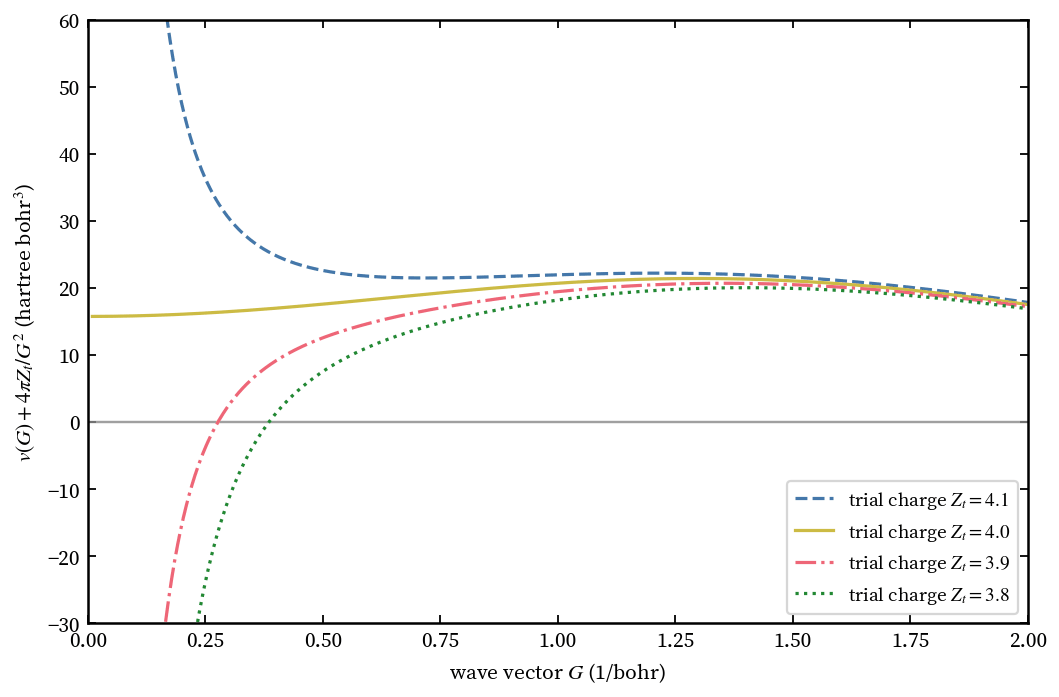

I'm going to cover the solid yellow curve with my hand for a few minutes. Work with the others.

We have one model ion, described by a local pseudopotential computed from a formula. Far from the core, an electron sees $-Z/r$, in atomic units. Suppose nobody has told us $Z$. We have only the Fourier transform $v(G)$, and we want the charge out of it.

The Coulomb tail contributes $-4\pi Z/G^2$. So we guess a charge $Z_t$, add $4\pi Z_t/G^2$, and plot what remains:

$$v(G)+\frac{4\pi Z_t}{G^2}=R(G)-\frac{4\pi (Z-Z_t)}{G^2}.$$

Here $R(G)$ is the short-ranged part of the potential, which stays finite at $G=0$. Any error in the guess is multiplied by $1/G^2$.

Look at the left edge. The dashed blue curve shoots up, so its trial charge is too large. The salmon and green curves plunge, so theirs are too small. That already traps $Z$ between 3.9 and 4.1. Now look at the right edge, where the same errors in charge hardly separate the curves. The charge is written at long wavelengths.

We can do better than a bracket. Follow the salmon and green curves up to the grey zero line. I read the crossings at about $G=0.28$ and $0.39$ per bohr. At a crossing the two terms cancel:

$$4\pi(Z-Z_t)=R(G)\,G^2.$$

Two crossings, and two unknowns if $R$ barely changes between them. Let's assume that and divide one equation by the other:

$$\frac{Z-3.8}{Z-3.9}\approx\left(\frac{0.39}{0.28}\right)^2\approx1.94.$$

The left side is $1+0.1/(Z-3.9)$, so $Z\approx3.9+0.1/0.94\approx4.01$. Shift either crossing by 0.01 and the answer moves by only one or two hundredths. If the charge is a whole number, there is only one candidate.

So two wrong guesses have given us the right charge. They also give us something about the core. Put $Z=4$ back into the salmon crossing:

$$R\approx\frac{4\pi\times0.1}{0.28^2}\approx16\ \text{hartree bohr}^3.$$

Now I take my hand away. The yellow curve, with trial charge 4.0, runs into the left axis without diverging. Read its height there and compare it with our 16. That height is the second hidden parameter, usually called $\alpha$: the volume integral of everything in the potential that isn't $-Z/r$. Subtracting the infinity correctly leaves a definite number behind, and a plane-wave total energy has to keep it.

Stay with the yellow curve and follow it from the axis to about $G=0.5$. Which way does it bend? For small $G$,

$$R(G)=\alpha-\frac{G^2}{6}\int r^2\,\delta(r)\,d^3r+\dots,$$

where $\delta(r)=v(r)+Z/r$ is the short-ranged part in real space. The direction of that bend fixes the sign of the integral, and it comes out negative. Yet $\alpha$, the same integral without the $r^2$, is positive.

A function of one sign can't do that. So $\delta$ must be repulsive in one region and attractive in another. Repulsion wins the plain sum; attraction wins once distant points count more. The attractive part must therefore reach farther out.

In other words, this pseudopotential isn't simply a Coulomb well with its bottom filled in. Somewhere outside the repulsive region, it pulls on an electron's energy more strongly than a point charge of 4 would: there $v(r)$ lies below $-4/r$. We've learned that from the first gentle rise of one curve, without ever plotting the potential against $r$.